# Mass resolution required beside a dominant interference

## 1. Task, premises and conventions

An analyte ion and an interfering ion share a nominal mass. The spectrometer is set to the analyte centre, where the tail of the interferent adds to the signal. Sought: the resolving power that keeps this addition below a chosen fraction $f$ of the analyte signal.

Premises:

- **P1.** Both ions carry one elementary charge of the same sign. The mass axis $m$ is then the ion mass.
- **P2.** The analyte is centred at $M$, the interferent at a distance $d>0$ from it. The offset $x$ is counted from $M$ and is positive towards the interferent, so the interferent sits at $x=d$.
- **P3.** Both recorded peaks are Gaussian and have the same full width at half maximum $w$.
- **P4.** Intensities add. Detector background and further peaks are absent, except in section 9, which admits further peaks.
- **P5.** The peak heights are $A$ (analyte) and $B=HA$ (interferent), with $H>0$.

Convention: the resolving power is $R=M/w$, with $w$ taken at half maximum. The symbol $\ln$ is the natural logarithm, $\log_2$ the logarithm to base 2.

## 2. Gaussian written with its half-maximum width

Write a peak of unit height as $g(x)=e^{-ax^2}$. By the definition of $w$, the profile has fallen to one half at $x=\pm w/2$:

$$e^{-aw^2/4}=\frac12 .$$

Take logarithms:

$$a=\frac{4\ln 2}{w^2}. \tag{1}$$

Since $e^{-\ln 2}=1/2$, the same profile reads

$$g(x)=2^{-4x^2/w^2}. \tag{2}$$

**Heights and areas.** The Gaussian integral gives

$$\int_{-\infty}^{\infty}g(x)\,dx=\sqrt{\frac{\pi}{a}}=w\sqrt{\frac{\pi}{4\ln2}} .$$

The factor beside the height is the same for both peaks, because $w$ is the same. Hence $H$ is the ratio of the peak areas as well as of the peak heights.

## 3. Contribution at the analyte centre

At $x=0$ the analyte gives $A\,g(0)=A$. The interferent gives $HA\,g(0-d)=HA\,g(d)$, since $g$ is even. Their ratio, called the leak, is

$$r_0=H\,e^{-4\ln2\,(d/w)^2}=H\,2^{-4(d/w)^2}. \tag{3}$$

The total signal at the centre is $A(1+r_0)$.

## 4. Inversion for the separation in widths

The requirement is $r_0\le f$, with $f>0$:

$$H\,e^{-4\ln2\,(d/w)^2}\le f .$$

Divide by $H>0$ and take logarithms, which preserves the order:

$$-4\ln2\left(\frac dw\right)^2\le\ln\frac fH .$$

Multiply by $-1$, which reverses the order, and divide by $4\ln2>0$:

$$\left(\frac dw\right)^2\ge\frac{\ln(H/f)}{4\ln2}. \tag{4}$$

Two cases follow.

- $H\le f$: the right side is zero or negative. The condition holds for every $w$.
- $H>f$: the right side is positive. Both $d/w$ and the root are positive, so the root may be taken:

$$\boxed{\;\frac dw\ge K,\qquad K=\sqrt{\frac{\ln(H/f)}{4\ln2}}=\frac12\sqrt{\log_2\frac Hf}\;} \tag{5}$$

Every step is reversible. Condition (5) is therefore necessary and sufficient under P1–P5. A strict inequality $r_0<f$ corresponds to $d/w>K$.

## 5. Required resolving power

Insert $w=M/R$ into (5):

$$\frac{Rd}{M}\ge K .$$

Multiply by $M/d>0$:

$$\boxed{\;R\ge R_{\rm req}=\frac Md\sqrt{\frac{\ln(H/f)}{4\ln2}}\;} \tag{6}$$

The first factor is set by the two masses, the second by the intensity ratio and the tolerance. From here on $H>f$.

**Why $M/d$ alone does not fix the requirement.** At $R=M/d$ the peaks are one full width apart, $d=w$. Equation (3) then gives

$$r_0=\frac H{16}.$$

The choice $R=M/d$ meets the tolerance if and only if $H\le16f$. For $H>16f$ the factor $K$ exceeds 1.

**Growth with the intensity ratio.** From (5),

$$K^2=\frac14\log_2\frac Hf .$$

Doubling $H$, or halving $f$, adds $1/4$ to $K^2$. A tenfold rise of $H/f$ adds $\tfrac14\log_2 10=$ 0.830. Differentiation of $\ln K=\tfrac12\ln\ln(H/f)+\text{const}$ gives the relative sensitivity

$$\frac{d\ln R_{\rm req}}{d\ln H}=\frac1{2\ln(H/f)} .$$

**Growth of the leak with the width.** At fixed $d$ and $H$, (3) gives

$$\frac{d\ln r_0}{d\ln w}=8\ln2\,\frac{d^2}{w^2}=2\ln\frac H{r_0}. \tag{7}$$

At the limit $r_0=f$ this logarithmic slope is $2\ln(H/f)$. It is the reciprocal of the preceding sensitivity.

For a finite relative broadening $\varepsilon$, start at $d/w=K$ and replace $w$ by $w(1+\varepsilon)$. Since $2^{-4K^2}=f/H$,

$$r_0'=H\left(\frac fH\right)^{1/(1+\varepsilon)^2}. \tag{8}$$

## 6. Resolving power quoted at another height

Let $w_q$ be the full width at the fraction $q$ of the peak height, $0<q<1$. By (2),

$$2^{-w_q^2/w^2}=q\quad\Longrightarrow\quad w_q=w\sqrt{\log_2(1/q)} .$$

With $R_q=M/w_q$,

$$R_q=\frac R{\sqrt{\log_2(1/q)}} . \tag{9}$$

Insert (6):

$$R_{q,\rm req}=\frac M{2d}\sqrt{\frac{\ln(H/f)}{\ln(1/q)}} .$$

At $q=1/2$ this returns (6). At $q=1/10$ the divisor in (9) is $\sqrt{\log_2 10}=$ 1.82. A resolving power must therefore be converted to half maximum before it is compared with (6).

## 7. From signal ratio to concentration

Let $C$ be the true analyte concentration and $I_{\rm ref}$ the matrix reference signal. Define the relative sensitivity factor $S$, in units of concentration, by

$$C=S\,\frac A{I_{\rm ref}} .$$

It is taken as constant. The evaluation uses the total signal at $x=0$, so it reports

$$C_{\rm app}=S\,\frac{A(1+r_0)}{I_{\rm ref}}=C(1+r_0). \tag{10}$$

The leak is thus the relative overestimate of the concentration, and $r_0\le f$ bounds this overestimate by $f$.

Define the equivalent concentration of the interferent as the analyte concentration that its full peak height would simulate:

$$C_{\rm int}=S\,\frac B{I_{\rm ref}} .$$

Division by the expression for $C$ gives

$$H=\frac{C_{\rm int}}C . \tag{11}$$

At fixed $C_{\rm int}$, a lower analyte concentration means a larger $H$. The required resolving power follows along a depth profile as

$$R_{\rm req}(C)=\frac M{2d}\sqrt{\log_2\frac{C_{\rm int}}{fC}} .$$

The lowest concentration of interest in the profile sets the requirement, since this expression rises as $C$ falls.

Conversely, the spurious concentration at a given $R$ is

$$C_{\rm app}-C=C_{\rm int}\,2^{-4(Rd/M)^2}, \tag{12}$$

which does not contain $C$. The tolerance $f$ is met for

$$C\ge\frac{C_{\rm int}}f\,2^{-4(Rd/M)^2}.$$

## 8. Mass setting off centre, and a finite window

**Offset.** Let the spectrometer stand at $x$ instead of 0. The local ratio of interferent to analyte is

$$r(x)=H\,\frac{g(x-d)}{g(x)}=H\,e^{-a[(x-d)^2-x^2]} .$$

The square $x^2$ cancels:

$$r(x)=H\,2^{-4d(d-2x)/w^2}=r_0\,2^{8dx/w^2}. \tag{13}$$

An offset towards the interferent raises the ratio. An offset away from it lowers the ratio, while the analyte signal falls by $2^{-4x^2/w^2}$. At the midpoint $x=d/2$ the ratio equals $H$ for every width.

Suppose that the setting is known to lie within $|x|\le s$. Since $r(x)$ increases with $x$, the worst case is $x=s$. Demand $r(s)\le f$:

$$\frac{d^2}{w^2}\left(1-\frac{2s}d\right)\ge K^2 .$$

For $s<d/2$ the bracket is positive, and

$$R\ge R_s=\frac{R_{\rm req}}{\sqrt{1-2s/d}} . \tag{14}$$

For $s\ge d/2$ the exponent in (13) at $x=s$ is zero or positive, so $r(s)\ge H>f$. No resolving power then meets the requirement.

**Window.** Now let the intensities be summed with equal weight over $|x|\le b$, with $b>0$. The ratio of the two sums is

$$r_b=H\,\frac{\int_{-b}^{b}e^{-a(x-d)^2}dx}{\int_{-b}^{b}e^{-ax^2}dx} .$$

Expand the square in the numerator:

$$e^{-a(x-d)^2}=e^{-ad^2}\,e^{-ax^2}\,e^{2adx} .$$

The window and $e^{-ax^2}$ are even. The odd part of $e^{2adx}$ integrates to zero, and $\cosh(2adx)$ remains:

$$r_b=r_0\,\frac{\int_{-b}^{b}e^{-ax^2}\cosh(2adx)\,dx}{\int_{-b}^{b}e^{-ax^2}dx}. \tag{15}$$

The fraction is a weighted mean of $\cosh(2adx)$. On the window,

$$1\le\cosh(2adx)\le\cosh(2adb)\le e^{2adb},$$

with equality on the left at $x=0$ alone. Since $r_0e^{2adb}=r(b)$ by (13),

$$r_0<r_b<r(b). \tag{16}$$

Two consequences:

- Condition (6) refers to the centre. If it is met with equality, the summed signal exceeds the tolerance.
- Condition (14) with $s=b$ is sufficient for the window, because it makes $r(b)\le f$.

The integrals in closed form, with $\sqrt a=2\sqrt{\ln2}/w$, give

$$r_b=H\,\frac{\operatorname{erf}[\sqrt a\,(d+b)]-\operatorname{erf}[\sqrt a\,(d-b)]}{2\operatorname{erf}(\sqrt a\,b)} . \tag{17}$$

## 9. Several interferents

Let $N$ interferents of the same width have height ratios $H_j$ and distances $d_j>0$ from $M$, on either side. Their leaks add at the centre:

$$\sum_{j=1}^{N}H_j\,2^{-4(Rd_j/M)^2}\le f . \tag{18}$$

Every term is positive, so each must be at most $f$. This gives a necessary condition: for each $j$ with $H_j>f$,

$$R\ge\frac M{2d_j}\sqrt{\log_2\frac{H_j}f} .$$

If each term is at most $f/N$, the sum is at most $f$. This gives a sufficient condition: for each $j$ with $NH_j>f$,

$$R\ge\frac M{2d_j}\sqrt{\log_2\frac{NH_j}f} .$$

The left side of (18) decreases strictly with $R$. The smallest admissible $R$ therefore lies between the largest of the necessary bounds and the largest of the sufficient bounds, whenever some $H_j>f$. For $N=1$ both bounds coincide with (6).

## 10. Illustration: $^{75}$As beside $^{29}$Si$^{30}$Si$^{16}$O in silicon

**Model.** Arsenic is profiled in silicon with singly charged positive ions. One interferent, $^{29}$Si$^{30}$Si$^{16}$O$^+$, is included. Its neutral mass is taken as the sum of the atomic masses, with the chemical binding energy set to zero.

| Input | Value |
|---|---|
| atomic mass of $^{75}$As | 74.921595 u |
| atomic mass of $^{29}$Si | 28.976495 u |
| atomic mass of $^{30}$Si | 29.973770 u |
| atomic mass of $^{16}$O | 15.994915 u |
| arsenic concentration $C$ | 2 × 10¹⁵ cm$^{-3}$ |
| assumed equivalent concentration $C_{\rm int}$ | 10¹⁸ cm$^{-3}$ |
| tolerated fraction $f$ | 0.01 |

**Masses.** Each ion lacks one electron. With $m_e$ the electron mass,

$$M=m(^{75}{\rm As})-m_e,$$

$$d=m(^{29}{\rm Si})+m(^{30}{\rm Si})+m(^{16}{\rm O})-m(^{75}{\rm As}) .$$

The electron mass cancels in $d$. The values are $M=$ 74.9210 u and $d=$ 0.02358 u, so $M/d=$ 3177.

**Intensity factor.** Equation (11) gives $H=$ 500. Equation (5) gives $K=$ 1.975.

**Requirement.** Equation (6) gives

$R_{\rm req}=(M/d)\,K=$ **6275** at half maximum,

which corresponds to a peak width $w=$ 0.0119 u. By (9), the same peak has a resolving power of 3443 at one tenth of its height.

**Check of the smaller choice.** At $R=M/d$ the leak would be $H/16=$ 31.2. The interferent would then dominate the signal at the arsenic centre. At $R_{\rm req}$ the spurious concentration (12) is 2.00 × 10¹³ cm$^{-3}$, which is the fraction $f$ of $C$.

The figure compares the leak at $R=M/d$ with the leak at $R_{\rm req}$, on the curve of $r_0$ against $R$ from (3) with $H=$ 500 and $M/d=$ 3177 held fixed. At $M/d$ the curve is still far above the tolerance $f=$ 0.01, and it reaches this level only at $R_{\rm req}$. On the logarithmic scale it steepens as $R$ grows.

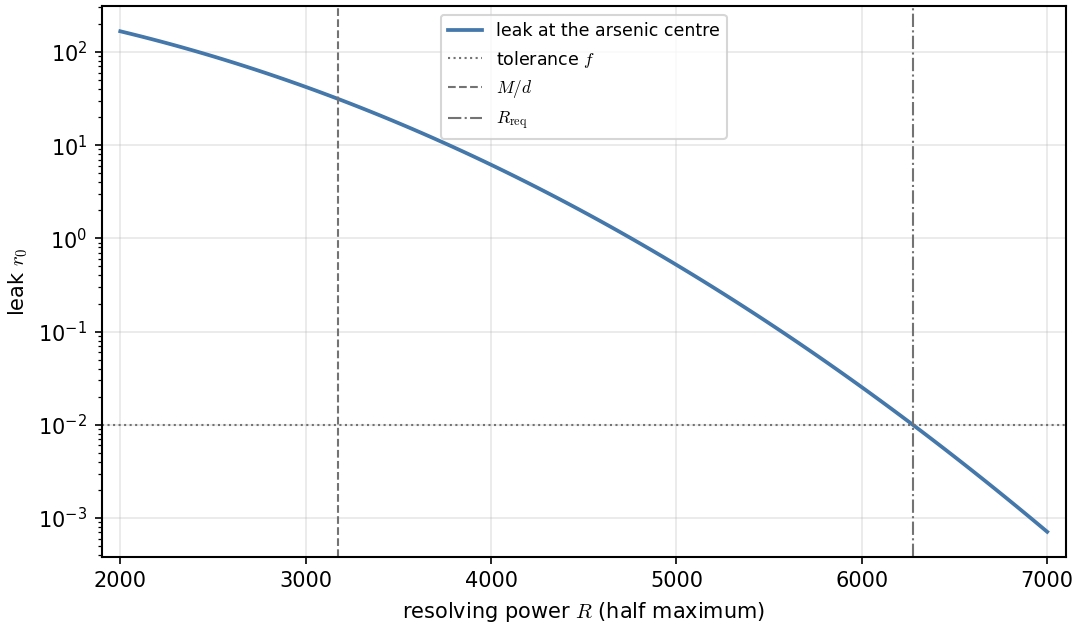

**Margins.** Three departures from the ideal setting, each starting from $R_{\rm req}$:

| Departure | Ratio of interferent to arsenic |
|---|---|
| peak width larger by the fraction 0.05, from (8) | 0.0273 |
| setting 0.001 u towards the interferent, from (13) | 0.0250 |
| window of half-width 0.001 u about the centre, from (17) | 0.0115 |

All three exceed the tolerance. For the offset and the window, (14) with $s=b=$ 0.001 u restores it at $R_s=$ 6560.

These resolving powers belong to the model with the assumed $C_{\rm int}$. Another value of $C_{\rm int}$ enters through $H$ and changes $K$, while $M/d$ stays fixed by the masses.